Dear colleague,

The formula for the galvanic current at your nickel–gold pad edge treats the potential in the moisture film as uniform across the film's thickness. Here I drop that assumption and keep the others. The first correction adds $d/(3s)$ to each interface resistance, where $d$ is the thickness of the film and $s$ its conductivity. For a film of 10 µm and the model parameters assumed below, it lowers the current by 0.12 %. I also derive bounds on what this correction leaves out, because the current density jumps at the edge and an expansion in slow variation does not cover a jump.

**The model, and where the assumption enters**

The two metals lie in the plane $y=0$, nickel on $-L_a<x<0$ and gold on $0<x<L_c$. The film fills $0<y<d$. Nothing varies along the edge, and currents are counted per unit width of edge. The state is steady, and the film has uniform conductivity and no concentration gradients, so its potential $\phi(x,y)$ obeys Laplace's equation. No current crosses the free surface or the two ends of the film. The metals are joined and form one equipotential.

Both interfaces are linear. With $j(x)$ the current density from metal into film,

$$r\,j(x)=V-\phi(x,0),\tag{1}$$

where $r=r_a$ and $V=U$ on the nickel, and $r=r_c$ and $V=0$ on the gold. The resistances are in Ω m². The voltage $U$ is the open-circuit potential of the gold minus that of the nickel. I take it positive, so that the nickel is the anode.

Let $J(x)$ be the current flowing along the film and $\bar\phi(x)$ the potential averaged over the thickness. Charge conservation and Ohm's law give

$$J(x)=\int_{-L_a}^{x}j\,dx'=-sd\,\frac{d\bar\phi}{dx}.\tag{2}$$

The current $J$ vanishes at both ends. The galvanic current is $I=J(0)$, and I write $R=U/I$ for the resistance of the couple, in Ω m.

Equation (1) contains the potential at the floor of the film, while (2) contains the average. **The assumption is the replacement of $\phi(x,0)$ by $\bar\phi(x)$ in (1).** With it, $rJ'=V-\bar\phi$, where a prime denotes $d/dx$. Differentiating once more on either metal gives $J=q^2J''$, with $q_i=\sqrt{sd\,r_i}$ for $i=a,c$. Writing $u_i=L_i/q_i$, the solutions that vanish at the ends are

$$J=I\,\frac{\sinh[(x+L_a)/q_a]}{\sinh u_a}\quad(x<0),\qquad J=I\,\frac{\sinh[(L_c-x)/q_c]}{\sinh u_c}\quad(x>0).\tag{3}$$

Continuity of $\bar\phi$ at the edge requires $U=r_aJ'(0^-)-r_cJ'(0^+)$. Since $r_i/q_i=q_i/(sd)$, the resistance is $R_0=R_a+R_c$ with $R_i=q_i\coth u_i/(sd)$, and the current is

$$I_0=\frac{U}{R_0}=\frac{sd\,U}{q_a\coth(L_a/q_a)+q_c\coth(L_c/q_c)}.\tag{4}$$

The subscript 0 marks results that rest on the assumption.

**The difference between floor and average**

To drop the assumption we need $\phi(x,0)-\bar\phi(x)$ for an arbitrary distribution $j$. Put $\ell=L_a+L_c$ and $k_n=n\pi/\ell$, and expand

$$j(x)=\sum_{n\ge1}j_n\cos k_n(x+L_a).$$

There is no constant term, because the total current into the film is zero. The solution of Laplace's equation with $-s\,\partial\phi/\partial y=j$ at the floor and no current through the other three sides is

$$\phi=\text{const}+\sum_{n\ge1}j_n\cos k_n(x+L_a)\,\frac{\cosh k_n(d-y)}{s\,k_n\sinh k_nd}.$$

The last factor equals $\coth(k_nd)/(sk_n)$ at the floor, and its average over the thickness is $1/(sd\,k_n^2)$. Subtracting,

$$\phi(x,0)-\bar\phi(x)=\sum_{n\ge1}z(k_n)\,j_n\cos k_n(x+L_a),\tag{5}$$

$$z(k)=\frac{\coth kd}{sk}-\frac{1}{sd\,k^2}=\frac{2d}{s}\sum_{p=1}^{\infty}\frac{1}{k^2d^2+p^2\pi^2}.\tag{6}$$

The second form is the partial-fraction expansion of the hyperbolic cotangent. It shows that $z$ is positive and falls steadily to zero as $k$ grows, starting from

$$z(0)=\rho=\frac{d}{3s}.$$

In these terms, the assumption behind (4) is $z=0$.

**The first correction**

For components of $j$ that vary slowly on the scale of $d$, we may put $z=\rho$. Then (5) becomes $\phi(x,0)-\bar\phi=\rho j$, and (1) becomes

$$(r+\rho)\,j=V-\bar\phi.$$

This is the problem already solved, with each interface resistance increased by $\rho$. The factor 1/3 has a direct meaning. For slowly varying $j$, the vertical current density falls linearly from $j$ at the floor to zero at the free surface. It therefore dissipates $\int_0^d j^2(1-y/d)^2\,dy/s=\rho j^2$ per unit area.

The corrected resistance is

$$R_1=\frac{\tilde q_a\coth\tilde u_a+\tilde q_c\coth\tilde u_c}{sd},\qquad \tilde q_i^{\,2}=q_i^2+\frac{d^2}{3},\qquad \tilde u_i=\frac{L_i}{\tilde q_i}.\tag{7}$$

The small parameter on each metal is $\rho/r_i=d^2/(3q_i^2)$. To expand in it, use $\partial q_i/\partial r_i=q_i/(2r_i)$, which gives

$$\frac{\partial R_i}{\partial r_i}=\frac{R_i}{2r_i}\left(1+\frac{2u_i}{\sinh 2u_i}\right).$$

To first order, then, $I=I_0(1-\varepsilon)$ with

$$\varepsilon=\sum_{i=a,c}\frac{R_i}{R_0}\,\frac{d^2}{6q_i^2}\left(1+\frac{2u_i}{\sinh 2u_i}\right).\tag{8}$$

The bracket runs from 2 for a short metal, where $R_i$ is proportional to $r_i$, to 1 for a long one, where $R_i$ is proportional to $\sqrt{r_i}$. Hence $\varepsilon\le\rho/r_{\min}$, with $r_{\min}$ the smaller of the two interface resistances.

**Bounds on the remainder**

At the edge, $j$ jumps from anodic to cathodic. It therefore has components with $kd>1$, for which $z$ differs substantially from $\rho$. Their effect can be bounded through the dissipated power.

Multiply (1) by $j$ and integrate over both metals. Using (5) for the floor potential, and (2) with an integration by parts for the term in $\bar\phi$, we obtain $UI=RI^2=P[j]$, where

$$P[j]=\int\left(rj^2+\frac{J^2}{sd}\right)dx+\frac{\ell}{2}\sum_{n\ge1}z(k_n)\,j_n^2.\tag{9}$$

Now add to the true distribution a change $h(x)$ whose integral over each metal vanishes, so that $I$ stays fixed. The cross term in $P[j+h]$ is

$$2\int\big[rj+\phi(x,0)\big]\,h\,dx=2\int Vh\,dx=0,$$

because $V$ is constant on each metal. Thus $P[j+h]=P[j]+P[h]$, and the true distribution minimises $P$ at given $I$. The same argument applies to the form $P_0$, with $z$ replaced by zero, and to $P_1$, with $z$ replaced by $\rho$. Their minima are $R_0I^2$ and $R_1I^2$. Since $0<z\le\rho$, we have $P_0\le P\le P_1$ for every distribution, and so

$$R_0\le R\le R_1.$$

Formula (4) therefore overestimates the current of this model at any film thickness.

Take next the distribution $j=J'$ of (3) as a trial function in $P_1$. Direct integration gives $\rho\int j^2dx=\varepsilon R_0I^2$, so $R_1\le R_0(1+\varepsilon)$. The fractional loss of current consequently obeys

$$0\le 1-\frac{I}{I_0}\le\varepsilon\le\frac{d}{3s\,r_{\min}}.\tag{10}$$

To show that $\varepsilon$ is the leading term as well as an upper limit, we need a closer bound from below. Write $P=P_1-D$, with

$$D[j]=\frac{\ell}{2}\sum_{n\ge1}\big[\rho-z(k_n)\big]\,j_n^2,\qquad 0\le D[j]\le\rho\int j^2dx.$$

Let $\tilde j$ be the distribution that minimises $P_1$, obtained from (3) with $\tilde q_i$ and $\tilde u_i$, and define $\Delta=D[\tilde j]/I^2$. Using $\tilde j$ as a trial function in $P$ gives $R\le R_1-\Delta$.

For the other direction, write the true distribution as $\tilde j+h$. Then $P_1[\tilde j+h]=R_1I^2+P_1[h]$, and

$$P_1[h]\ge(r_{\min}+\rho)\int h^2dx\ge\left(1+\frac{r_{\min}}{\rho}\right)D[h].$$

The inequality $(\alpha+\beta)^2\le(1+t)\alpha^2+(1+1/t)\beta^2$ holds for any positive $t$. Applied to each term of $D$ with $t=\rho/r_{\min}$, it gives

$$D[\tilde j+h]\le\left(1+\frac{\rho}{r_{\min}}\right)D[\tilde j]+\left(1+\frac{r_{\min}}{\rho}\right)D[h].$$

On subtracting, the unknown $D[h]$ cancels, and we are left with

$$R_1-\left(1+\frac{\rho}{r_{\min}}\right)\Delta\;\le\;R\;\le\;R_1-\Delta.\tag{11}$$

No condition on the thickness was used in (10) or (11).

**The size of the edge term**

The quantity $\Delta$ follows from the cosine coefficients of $\tilde j$. With $\theta_n=k_nL_a$, integration over the two metals gives

$$\tilde j_n=\frac{2I}{\ell}\left[\frac{\cos\theta_n+k_n\tilde q_a\coth\tilde u_a\,\sin\theta_n}{1+k_n^2\tilde q_a^{\,2}}-\frac{\cos\theta_n-k_n\tilde q_c\coth\tilde u_c\,\sin\theta_n}{1+k_n^2\tilde q_c^{\,2}}\right].\tag{12}$$

At large $k_n$ this tends to $2Ig\sin\theta_n/(\ell k_n)$, where

$$g=\frac{\coth\tilde u_a}{\tilde q_a}+\frac{\coth\tilde u_c}{\tilde q_c}$$

and $Ig$ is the size of the jump in $\tilde j$ at the edge.

Suppose that $d$ is much smaller than both $q_i$ and both $L_i$. Because $\rho-z$ vanishes as $k^2$ at small $k$, the sum for $\Delta$ is then dominated by wavenumbers of order $1/d$, where the large-$k$ form applies. We may replace $\sin^2\theta_n$ by 1/2 and the sum by $(\ell/\pi)\int dk$. Integrating the series (6) term by term,

$$\Delta\simeq\frac{g^2}{\pi}\int_0^\infty\frac{\rho-z(k)}{k^2}\,dk=\frac{\zeta(3)}{\pi^3}\,\frac{g^2d^2}{s},\tag{13}$$

where $\zeta(3)=\sum_p p^{-3}$. At fixed $q_i$ and $L_i$, the resistance $R_0$ is proportional to $1/(sd)$, so $\Delta/R_0$ is of third order in $d$, while $\varepsilon$ is of second order. Together with (11), this establishes (8) as the first correction. The edge enters one order later and restores part of the lost current.

**Numbers for your film**

The thickness is $d$ = 10 µm. The other inputs are assumed parameters of a model pad:

- conductivity $s$ = 0.01 S/m;
- interface resistances $r_a$ = 0.1 Ω m² and $r_c$ = 1 Ω m²;
- exposed lengths $L_a$ = 50 µm and $L_c$ = 250 µm;
- driving voltage $U$ = 50 mV, which cancels from all relative corrections.

The results belong to this model and are not measured properties of nickel or gold.

The decay lengths are $q_a$ = 100 µm and $q_c$ = 316 µm. Equation (4) gives $R_0$ = 6965 Ω m, of which the nickel side accounts for 31.1 %, and a current $I_0$ = 7.18 × 10⁻⁶ A/m.

The added interface resistance is $\rho$ = 3.33 × 10⁻⁴ Ω m². Equation (8) gives $\varepsilon$ = 0.115 %, made up of 0.0959 % from the nickel and 0.0193 % from the gold. The nickel side has the smaller share of the resistance but the larger share of the correction.

In terms of resistance, (7) gives $R_1-R_0$ = 8.02 Ω m. Summing the coefficients (12) gives $\Delta$ = 0.265 Ω m, against 0.271 Ω m from the limiting form (13). The edge thus takes back 3.3 % of the first correction. The two bounds in (11) differ by a fraction 1.3 × 10⁻⁷ of $R_0$.

The table repeats the calculation for several assumed conductivities, with the other inputs unchanged. Its last two columns are the bounds on the loss $1-I/I_0$ that follow from (11).

| $s$ (S/m) | $d/q_a$ | $\varepsilon$ (%) | loss, lower bound (%) | loss, upper bound (%) |
|---|---|---|---|---|
| 0.1 | 0.0316 | 0.0131 | 0.0127 | 0.0127 |
| 0.01 | 0.100 | 0.115 | 0.111 | 0.111 |
| 0.001 | 0.316 | 0.669 | 0.611 | 0.613 |
| 0.0001 | 1 | 5.27 | 3.50 | 3.81 |

In every row $\varepsilon$ lies above the upper bound. In the last row the film is as thick as the decay length on the nickel, so the premise of the expansion is no longer met, but the bounds still hold.

Compared with the simple limit $d/(3s\,r_{\min})$ in (10), the first correction $\varepsilon$ is smaller at every conductivity plotted, and the gap widens as the film conducts less well. The figure shows both against $s$ for $d$ = 10 µm and the interface resistances and lengths of the model pad, together with the loss $1-R_0/R_1$ given by (7), which falls visibly below $\varepsilon$ only at the lowest conductivities. Since $R\le R_1$, the true loss cannot exceed any of the three curves.

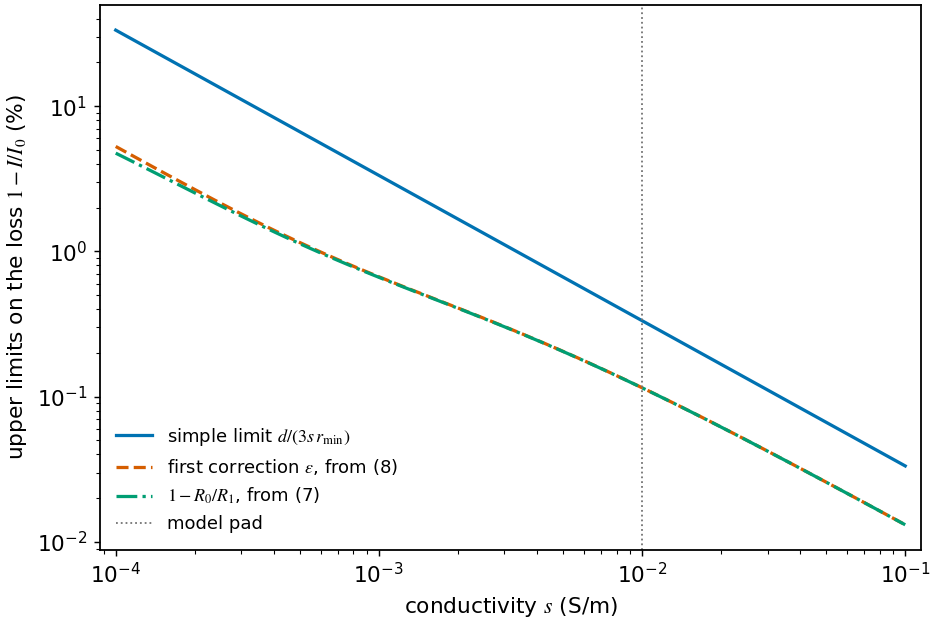

**What follows for your measurements**

Suppose you fit (4) to currents measured for several exposed lengths at one thickness and one conductivity. To the order of (7), the fit returns $r_a+\rho$ and $r_c+\rho$, and you recover the interface resistances by subtracting $d/(3s)$ from each. For the model pad at 0.01 S/m, the offset is 0.33 % of $r_a$ and 0.033 % of $r_c$.

To detect the correction in the current itself, you need to know the thickness well. Differentiating (4) at fixed $s$, $r_i$ and $L_i$ gives

$$\frac{\partial\ln I_0}{\partial\ln d}=\sum_{i=a,c}\frac{R_i}{2R_0}\left(1-\frac{2u_i}{\sinh 2u_i}\right),$$

which is 0.134 for the same pad. An error of 86 nm in the thickness therefore shifts the predicted current by as much as the whole first correction.

Finally, (10) gives you a criterion that needs neither exposed length. For a film of 10 µm and the assumed $r_{\min}$ = 0.1 Ω m², the current of the two-dimensional model lies within 1 % of (4) whenever the conductivity is at least 0.00333 S/m.